Dear colleague,

In four dimensions the mean-field power laws at a critical point are multiplied by powers of a logarithm. I derive these factors for an order parameter with n components, and then evaluate them for a model magnet that pressure drives through a quantum critical point, so that you have a definite prediction to test on TlCuCl₃.

1. Premises

My first premise is that the order parameter is a real field φ with n components in an infinite four-dimensional space, and that a configuration has the weight e^(−S), with

S = ∫d⁴x [ ½(∇φ)² + U(φ) − hφ₁ ],   U = ½rφ² + u(φ²)².   (1)

Here φ² is the sum of the squares of the components, and h ≥ 0 is a uniform field along the first of them. The quartic term carries no factor 1/4 or 1/4!. The Fourier components of φ have wave numbers q below a cutoff Λ. I measure lengths in units of 1/Λ, so that the cutoff is 1 and every quantity in (1) is a pure number. The starting values of r and u are called r₀ and u₀.

The second premise is weak coupling: u₀ is positive and small enough for the effect of a thin shell of wave numbers to be expanded in powers of u, with coefficients that are smooth in r for r > −1.

The third is that a control parameter, temperature or pressure, moves r₀ linearly through its critical value. The distance from that value is t, positive on the disordered side, and both |t| and h are much less than 1.

Let Z be the integral of e^(−S) over all configurations, and f the value of −ln Z per unit four-dimensional volume. We want the order parameter M = ⟨φ₁⟩ = −∂f/∂h, the susceptibility χ = ∂M/∂h, the correlation length ξ, and C = −∂²f/∂t² at h = 0. I take χ and ξ at h = 0 and t > 0, and define ξ by the form 1/(q² + ξ⁻²) of the correlation function at small q. When t measures temperature, the singular part of C is proportional to that of the specific heat.

2. Removing one shell

Split φ into a fast part, with wave numbers in the shell e^(−dℓ) < q < 1, and a slow part containing the rest. The unit sphere in four dimensions has the area 2π², so the shell holds K₄dℓ modes per unit volume and per component, where

K₄ = 2π²/(2π)⁴ = 1/(8π²).   (2)

To find how the fast modes change U, take the slow field uniform and call it φ. The term of S linear in the fast part then vanishes, because a uniform field has no Fourier component in the shell. The quadratic term contains q² plus the matrix of second derivatives of U, whose element i, j is (r + 4uφ²)δᵢⱼ + 8uφᵢφⱼ. This matrix has the eigenvalue r + 12uφ² along φ, and the eigenvalue r + 4uφ² in each of the n − 1 transverse directions.

The Gaussian integral over one mode adds to S half the logarithm of q² plus the eigenvalue, apart from a constant. Terms cubic and quartic in the fast part give two or more loops confined to the shell and are of higher order in dℓ. With q = 1 in the shell, the potential therefore changes by

δU = ½K₄dℓ [ ln(1 + r + 12uφ²) + (n − 1) ln(1 + r + 4uφ²) ].   (3)

Take out the factor 1 + r in each logarithm and use ln(1 + y) = y − y²/2 + … . The first order contains the sum 12 + 4(n − 1) = 4(n + 2), and the second contains 12² + 4²(n − 1) = 16(n + 8). Hence

δU = K₄dℓ [ (n/2) ln(1 + r) + 2(n + 2)uφ²/(1 + r) − 4(n + 8)u²(φ²)²/(1 + r)² + … ].   (4)

The first term goes into the free energy, the second changes r/2, and the third changes u. The field h couples to the mode q = 0, which lies outside the shell, and is left unchanged by this step.

Now restore the cutoff to 1. After shells of total thickness ℓ have been removed, this means putting x = e^ℓ x′. In d dimensions the gradient term keeps its coefficient ½ if φ = e^(−(d−2)ℓ/2) φ′. The coefficient r is then multiplied by e^(2ℓ), and u by e^(εℓ), with ε = 4 − d. At ε = 0 the rescaling leaves u alone, so its fate is decided by the u² term of (4). In four dimensions the order parameter and the field in the rescaled system are

M(ℓ) = e^ℓ M,   h(ℓ) = e^(3ℓ) h.   (5)

Adding the shell contribution to the rescaling gives the flow equations

dr/dℓ = 2r + Au/(1 + r) + O(u²),
du/dℓ = −Bu²/(1 + r)² + O(u³),   (6)

with A = 4(n + 2)K₄ and B = 4(n + 8)K₄.

The orders of the remainders follow from counting powers. Equation (3) generates a sixth-power coupling at order u³. It shrinks as e^(−2ℓ) under rescaling, so it stays of order u³ and enters du/dℓ at that order; higher powers enter later. The dependence of the quartic coupling on wave number arises at order u², also shrinks under rescaling, and contributes to the remainders shown. Finally, the correction of order u to the quadratic term is a loop closed on a single vertex, which does not depend on the external wave number. The gradient term is thus first corrected at order u², and the growth rates 1 and 3 in (5) are corrected at that order too.

3. Solving the flow

Because of the term 2r, neighbouring trajectories separate in r. For each small u, the critical value r_c(u) is the one whose trajectory runs into r = u = 0. On this line r is proportional to u at lowest order, so dr/dℓ is of order u². The terms of order u in the first of equations (6) must then cancel, which gives

r_c(u) = −Au/2 + O(u²).   (7)

Define the running distance from this line, τ = r − r_c(u), with starting value τ(0) = t. A trajectory that starts on the line stays on it, so dτ/dℓ vanishes at τ = 0 and contains τ as a factor. Subtracting the flow on the line from the flow at the same u off it, and using 1/(1 + r) − 1/(1 + r_c) = −τ/[(1 + r)(1 + r_c)], we get

dτ/dℓ = τ [ 2 − Au + O(u², uτ) ],
du/dℓ = −Bu² + O(u³, u²τ).   (8)

I call these equations without their remainders the truncated flow. The second of them says that d(1/u)/dℓ = B, so

u(ℓ) = u₀/Q(ℓ),   Q(ℓ) = 1 + Bu₀ℓ.   (9)

For Bu₀ℓ ≫ 1 this becomes u ≈ 1/[4(n + 8)K₄ℓ], whatever the value of u₀. The coupling goes to zero as the inverse logarithm of the length scale e^ℓ.

The integral of Au from 0 to ℓ is (A/B) ln Q. The first equation of (8) therefore integrates to

τ(ℓ) = t e^(2ℓ) Q^(−a),   a = A/B = (n + 2)/(n + 8).   (10)

The remainders do not change the exponent a. The u³ term gives d(1/u)/dℓ = B + O(u), hence 1/u = Bℓ + O(ln ℓ), and so shifts u by an amount of order (ln ℓ)/ℓ². Both this shift and u² have convergent integrals up to ℓ = ∞, of order u₀. They multiply τ and the scale factors in (5) by quantities that tend to constants. The terms containing τ matter near the end of the flow, since τ grows exponentially and we shall stop at |τ| ≤ 1; their relative effect is of the order of the final u, which tends to zero at the critical point. The exponents below thus hold for the full flow (6), while the amplitudes I quote are those of the truncated flow.

4. Stopping the flow

We continue to the value ℓ* at which the longitudinal curvature of the potential reaches the cutoff:

τ(ℓ*) + 12u(ℓ*)M(ℓ*)² = 1.   (11)

At this point I evaluate the remaining integral at its saddle point. The substitution φ = ψ/√u turns S into 1/u times an action with quartic coefficient 1, so the corrections to the saddle point come in powers of u(ℓ*). Replacing r by τ is a correction of the same order, by (7). Minimising ½τM² + uM⁴ − hM in the rescaled variables gives

h(ℓ*) = τ(ℓ*)M(ℓ*) + 4u(ℓ*)M(ℓ*)³.   (12)

The transverse curvature τ + 4uM² equals h/M in these variables and is not negative. Together with (11), this confines τ(ℓ*) to the interval from −1/2 to 1, so 1 + r stays positive along the flow.

For t < 0, h = 0 and n > 1 the transverse curvature vanishes. The first corrections to f and M then contain ∫q³ ln q² dq and ∫q³ dq/q², which both converge at q = 0. The correction to the longitudinal susceptibility contains ∫q³ dq/q⁴, which diverges, and this is why I defined χ on the disordered side.

Insert (5), (9) and (10) in (12) and (11). Every term of (12) carries the factor e^(3ℓ*), which cancels, and we obtain

h = t Q^(−a) M + 4u₀M³/Q,   (13)

e^(−2ℓ*) = t Q^(−a) + 12u₀M²/Q.   (14)

From here on Q without an argument means 1 + Bu₀ℓ*. Equation (13) is the mean-field equation of state with t replaced by tQ^(−a) and u₀ by u₀/Q, and (14) fixes Q.

5. Susceptibility, correlation length and order parameter

Take t > 0 and h → 0, so that M → 0. Equation (13) gives χ = Q^a/t. The rescaled system has τ = 1, so its correlation function is 1/(q² + 1) and its correlation length is 1. In the original units ξ = e^(ℓ*), and (14) gives ξ² = Q^a/t. The logarithm of (14) reads

2ℓ* = |ln t| + a ln Q.   (15)

Since ln Q grows as ln ℓ*, the solution is ℓ* = ½|ln t| + O(ln|ln t|), and Q/|ln t| tends to Bu₀/2 as t → 0. Therefore

χ = Q^a/t ∝ t⁻¹ |ln t|^((n+2)/(n+8)),   (16)

ξ = t^(−1/2) Q^(a/2) ∝ t^(−1/2) |ln t|^((n+2)/(2(n+8))).   (17)

Next take t < 0 and h → 0. The nonzero solution of (13) is M² = |t| Q^(1−a)/(4u₀). With this value the right side of (14) is 2|t|Q^(−a), so ℓ* obeys (15) with t replaced by 2|t|, and again Q/|ln|t|| tends to Bu₀/2. Since 1 − a = 6/(n + 8),

M = [|t|/(4u₀)]^(1/2) Q^(3/(n+8)) ∝ |t|^(1/2) |ln|t||^(3/(n+8)).   (18)

On the critical isotherm t = 0, equation (14) gives ℓ* = |ln M| + ½ ln[Q/(12u₀)]. Thus Q/|ln M| tends to Bu₀ as M → 0, and (13) becomes

h = 4u₀M³/Q ≈ M³/[(n + 8)K₄|ln M|].   (19)

The power of the logarithm in (19) is −1 for every n.

6. The free energy and C

Each shell contributes the first term of (4) to the free energy per rescaled volume. A unit rescaled volume is a volume e^(4ℓ) of the original system. At h = 0, leaving out constants of the measure that do not depend on r,

f = (nK₄/2) ∫ e^(−4ℓ) ln[1 + r(ℓ)] dℓ + e^(−4ℓ*) f*,   (20)

where the integral runs from 0 to ℓ* and f* is the free energy density of the system at the stopping point.

Expand the logarithm in powers of τ. By (7), the coefficients are those of ln(1 + τ) up to corrections of order u. The terms of order τ⁰ and τ¹ give integrands that fall as e^(−4ℓ) and e^(−2ℓ). Extended to infinity, their integrals are a constant and a term linear in t, which drop out of C, and the extension changes f by an amount of order e^(−4ℓ*). The terms of order τ³ and higher have growing integrands, are governed by the upper limit, and are also of order e^(−4ℓ*). By (14), all these pieces are of order t²Q^(−2a).

In the remaining term, −τ²/2, the exponentials cancel. Changing the variable of integration with dQ = Bu₀dℓ, we find

f₂ = −(nK₄/4) t² ∫ Q(ℓ)^(−2a) dℓ = −n t² (Q^ω − 1)/[16(4 − n)u₀],   (21)

where ω = 1 − 2a = (4 − n)/(n + 8), and I used ωB = 4(4 − n)K₄. The term t²Q^ω exceeds the pieces of order t²Q^(−2a) by a factor Q, which grows without bound, so I drop those pieces. A correction of order u to the integrand of (21) adds one more such piece and a constant times t², which shifts C by a constant.

For t > 0 the saddle-point value of f* is zero. For t < 0 it is the minimum of ½τM² + uM⁴, namely −τ²/(16u), and by (9) and (10) it adds −t²Q^ω/(16u₀) to f.

In differentiating twice with respect to t we may hold Q fixed: by (15), d ln Q/d ln|t| is of order Bu(ℓ*), which tends to zero. Up to an additive constant, the results above and below the transition are

C₊ = n(Q^ω − 1)/[8(4 − n)u₀],   C₋ = C₊ + Q^ω/(8u₀),   (22)

with Q evaluated on the side concerned. For n < 4 the exponent ω is positive, and

C ∝ |ln|t||^((4−n)/(n+8)),   C₊/C₋ → n/4.   (23)

For n = 4 the integral in (21) is a logarithm, so C₊ = (ln Q)/(24u₀), which diverges as ln|ln t|. For n > 4 the exponent is negative: C stays finite, and the power of the logarithm in (23) describes its approach to the limit.

Equations (16) to (19) and (23) are the logarithmic corrections at the upper critical dimension. They rest on the three premises of section 1, and their forms as powers of a logarithm require in addition Bu₀ℓ* ≫ 1.

7. A model magnet under pressure

For your setting I take a model of coupled spin dimers at zero temperature and in zero magnetic field. I assume that its order parameter is a staggered magnetisation with three equivalent components. I also assume that its action in imaginary time is local, with a squared time derivative, a squared spatial gradient, the potential U, and no term with a single time derivative. The ratio of the two derivative terms defines a velocity c.

Choose c times the imaginary time as the fourth coordinate. Its range is ħc/(k_B T), which is infinite at T = 0. With the field normalised to give the gradient term the coefficient ½, and a cutoff Λ taken equal in all four directions, the action is (1) with n = 3. Now M is the staggered magnetisation in this normalisation, h a staggered field and χ the staggered susceptibility. I treat the pressure p as a parameter of the action, with no fluctuating strain, and write

t = (p_c − p)/p₀,   (24)

so that the model orders above the critical pressure p_c. Since f is now proportional to the zero-temperature thermodynamic potential at given pressure, C is a contribution to the compressibility.

Continued to real time, the pole of 1/(q² + ξ⁻²) gives excitations with an energy gap Δ = E₀/ξ, where E₀ = ħcΛ. For n = 3 we have a = 5/11 and B = 11/(2π²), and (17) and (18) become

Δ = E₀ t^(1/2) Q^(−5/22)   for p < p_c,
M = [|t|/(4u₀)]^(1/2) Q^(3/11)   for p > p_c.   (25)

The logarithm in χ has the power 5/11, and that in C the power 1/11. Setting Q = 1 in (25) defines the mean-field values Δ_MF and M_MF at the same t.

The two pressures p_c − δp and p_c + δp/2 share one value of ℓ*, because 2|t| replaces t on the ordered side. At the higher pressure M² = e^(−2ℓ*)/[8u(ℓ*)], and at the lower one Δ = E₀e^(−ℓ*). If you combine the two, the powers of δp cancel and leave the inverse of the running coupling:

Y = (M E₀/Δ)² = 1/[8u(ℓ*)] = 1/(8u₀) + [11/(16π²)] ln(E₀/Δ).   (26)

The local slopes on a double-logarithmic plot follow from the same expressions. Equation (15) gives d ln|t|/dℓ* = −(2 − Au), while d ln Δ/dℓ* = −1 and d ln M/dℓ* = −(1 − Bu/2), all with u = u(ℓ*). Hence

ν_eff = d ln Δ/d ln t = 1/(2 − Au),
β_eff = d ln M/d ln|t| = (1 − Bu/2)/(2 − Au).   (27)

8. Numerical illustration

I assume the round values u₀ = 0.5, E₀ = 5 meV and p₀ = 1000 MPa, which give Bu₀ = 0.279. The numbers that follow belong to this model with the truncated flow, and are not properties of TlCuCl₃. For each δp I solve (15) with t = δp/p₀ and insert the result in (25) and (26), taking Δ at p_c − δp and M at p_c + δp/2.

δp = 10 MPa: ℓ* = 2.42, Q = 1.67, Δ = 0.445 meV, Δ/Δ_MF = 0.889, M/M_MF = 1.15, Y = 0.419.

δp = 1 MPa: ℓ* = 3.61, Q = 2.01, Δ = 0.135 meV, Δ/Δ_MF = 0.854, M/M_MF = 1.21, Y = 0.502.

δp = 0.1 MPa: ℓ* = 4.80, Q = 2.34, Δ = 0.0412 meV, Δ/Δ_MF = 0.825, M/M_MF = 1.26, Y = 0.584.

At the middle point, (27) gives ν_eff = 0.516 and β_eff = 0.480, one above and one below the mean-field value 1/2. Over the two decades in δp, the ratio Δ/Δ_MF falls by 7.3 per cent and M/M_MF rises by 9.5 per cent. The combination Y, which is constant in mean-field theory, rises by 40 per cent and so shows the logarithm more strongly than either.

Compared with their mean-field values, Y and M are raised and Δ is lowered, each by more as δp decreases. The figure shows the three ratios between δp = 0.1 and 10 MPa for u₀ = 0.5 and p₀ = 1000 MPa, with Δ taken at p_c − δp and M at p_c + δp/2. Since Y_MF = 1/(8u₀), the ratio Y/Y_MF is Q itself, while the other two carry only the powers 3/11 and −5/22 of Q and stay much closer to 1.

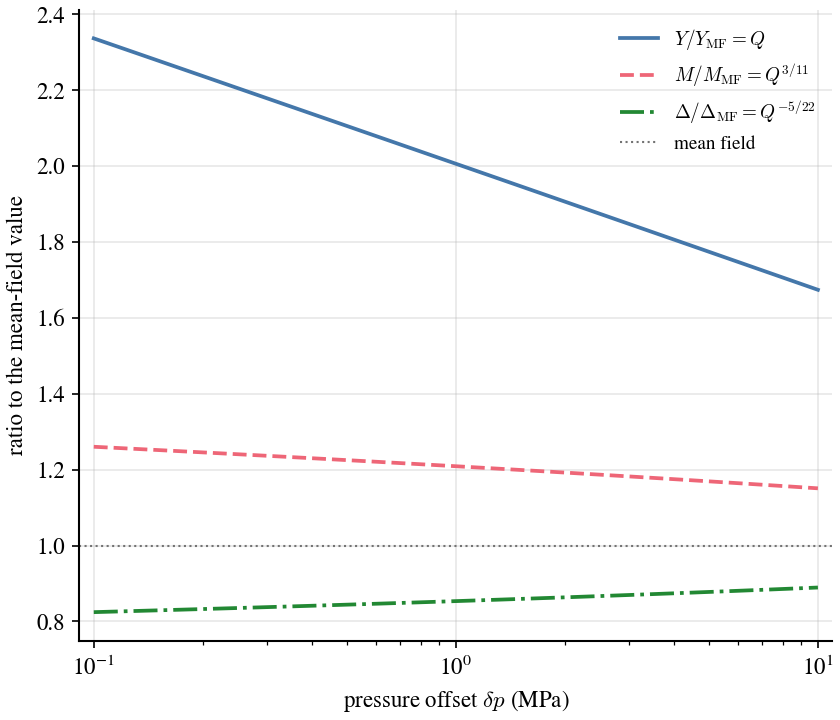

Even at the smallest δp, the asymptotic expression ½Bu₀|ln t| is 1.28, against Q = 2.34. The condition Bu₀ℓ* ≫ 1 is not met in this range, so to compare the model with your data you need (25) with the full Q from (15). In that form it predicts that Y, plotted against ln(E₀/Δ), is a straight line with intercept 1/(8u₀) = 0.250 and slope 11/(16π²) = 0.0697.